Margin comments on a balanced latch: what changes the bit, and what changes the wait?

The result. A latch released near balance has differential voltage v obeying dv/dt = v/τ + ξ(t), with ⟨ξ(t)ξ(t′)⟩ = 2D δ(t − t′). Put s² = Dτ, and let Φ be the standard normal distribution function. For a threshold V ≫ s:

P(high | start v₀) = Φ(v₀/s)
mean time from v₀ = 0: τ[ln(V/s) + (γ + ln 2)/2]
variance of that time: π²τ²/8

Here γ is Euler's constant. "High" means that +V is reached before −V.

The question. A random number generator in CMOS takes one bit from each release of a cross-coupled inverter pair. The model latch has assumed node capacitance C = 2 fF, assumed transconductance g = 0.2 mA/V per inverter, assumed noise factor Γ = 1 and assumed threshold V = 0.2 V, up to which the linear equation is taken to hold. The temperature is 300 K and v₀ = 0. How do the bit probability and the mean time respond if, one at a time, (a) the start moves to v₀ = 1 mV, (b) the temperature rises to 360 K, (c) C doubles, (d) g halves? Finally, (e) what does doubling C do to the bias found in (a)?

COMMENTS ON THE RESULT

1. At "white noise": where does the factor 2 go?
With the convention above, free diffusion has variance 2Dt. Multiply the equation by e^(−t/τ) and integrate. The quantity M(t) = v(t)e^(−t/τ) is then Gaussian with mean v₀ and variance

∫₀ᵗ 2D e^(−2t′/τ) dt′ = Dτ(1 − e^(−2t/τ)).

Its limit is v₀ + sZ, with Z standard normal. The sign of this limit decides the bit, so P(high) = P(Z > −v₀/s) = Φ(v₀/s).

2. At "resolves high": does a finite threshold matter?
The probability h(v) of reaching +V first obeys Dh″ + (v/τ)h′ = 0, with h(−V) = 0 and h(V) = 1. Hence

h(v₀) = ½[1 + erf(v₀/(s√2))/erf(V/(s√2))].

For V/s → ∞ this becomes Φ(v₀/s).

3. At "time to reach V": why does a logarithm of a random number appear?
At the first arrival time t*, V = e^(t*/τ)|M(t*)|. From balance, as V/s → ∞, t* grows without bound and M(t*) tends to sZ. Therefore t*/τ − ln(V/s) tends to −ln|Z|. From

E|Z|^q = 2^(q/2) Γ_E((q + 1)/2)/√π,

where Γ_E is Euler's gamma function, the first two derivatives of the logarithm at q = 0 give E ln|Z| = −(γ + ln 2)/2 and Var ln|Z| = π²/8. The variance in the result is that of this limiting law.

4. At "from exact balance": what if the start is off balance?
The mean time T(v₀) obeys DT″ + (v₀/τ)T′ = −1, with T(±V) = 0. In the variable x = v₀/s its solution is

T(v₀) = τ[G(V/s) − G(|v₀|/s)],
G″ + xG′ = 1, G(0) = G′(0) = 0.

Integrating once gives G′(x) = e^(−x²/2)∫₀ˣ e^(u²/2) du. The substitution u = x tanh z and integration over x then give

G(a) = ∫₀^∞ [1 − exp(−a²/(2 cosh² z))] dz.

The function L(a) = E ln|a + Z| obeys the same differential equation, by one integration by parts, and L′(0) = 0 because L is even. So G(a) = L(a) − L(0). For large a, L(a) − ln a → 0, which returns the mean time of the result.

5. At "D": what sets it in the circuit?
Let each inverter carry an independent noise current with ⟨i(t)i(t′)⟩ = 2k_BTΓg δ(t − t′), where T is now the temperature. Neglect output conductance by premise. The node equations are C dv₁/dt = −gv₂ + i₁ and C dv₂/dt = −gv₁ + i₂. Their difference, with v = v₁ − v₂, gives

τ = C/g, D = 2k_BTΓg/C², s² = 2k_BTΓ/C.

The transconductance cancels from s. The starting values are τ = 10 ps, s = 2.04 mV and V/s = 98.3. The bit is high with probability 1/2, the mean time is 52.2 ps and the standard deviation is 11.1 ps.

COMMENTS ON THE CHANGES

6. (a) The start moves to 1 mV.
Reasoning: a positive start favours high. It also gives the latch a lead towards a threshold, so the mean time falls. The comparison voltage for the bias is s, not V.
Calculation: v₀/s = 0.491, so P(high) = Φ(v₀/s) = 0.688. The mean time falls by τG(v₀/s) = 1.16 ps, to 51.1 ps.

7. (b) The temperature rises to 360 K, with g, C and Γ fixed.
Reasoning: symmetry keeps the bit at 1/2. Stronger noise pushes the latch further from balance, so it resolves sooner. Since s ∝ √T and the time depends on ln s, the change is logarithmic. The spread depends on τ alone and stays.
Calculation: the mean time changes by −(τ/2) ln(T₂/T₁) = −0.912 ps, to 51.3 ps.

8. (c) C doubles, with g fixed.
Reasoning: growth is slower, and the noise voltage s is smaller. Both lengthen the wait, so the mean time more than doubles. The bit stays at 1/2.
Calculation: τ becomes 2τ and s becomes s/√2. The new mean time is twice the old one plus τ ln 2, which is 111 ps. The standard deviation doubles to 22.2 ps.

9. (d) g halves, with C fixed.
Reasoning: τ doubles, but D halves with g, so s stays. The whole process runs at half speed and the bit stays at 1/2.
Calculation: the mean time doubles to 104 ps. Holding D fixed while doubling τ would instead raise s by √2 and give 97.5 ps. The difference, 2τ ln √2 = τ ln 2, comes from the noise that the weaker inverters no longer supply.

10. (e) C doubles while the start stays at 1 mV.
Reasoning: the displacement is unchanged but the noise that can overturn it shrinks. The bias towards high must grow.
Calculation: v₀/s rises by √2, and P(high) moves from 0.688 to Φ(√2 v₀/s) = 0.756.

With C doubled, the probability of a high bit climbs more steeply through balance, so the same displacement gives a stronger bias in either direction, while both curves pass through 1/2 at v₀ = 0. The curves show Φ(v₀/s) against the start v₀ for C = 2 fF and C = 4 fF, with the temperature held at 300 K and Γ = 1. The vertical line marks the start at 1 mV used in (a) and (e).

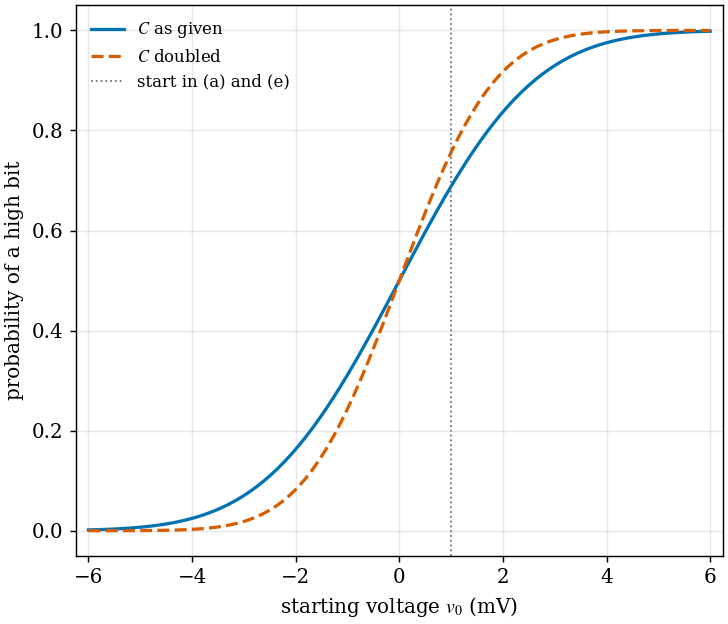

Answer in one line: at balance, τ scales the wait and s enters it through a logarithm; off balance, the bit probability depends on v₀/s.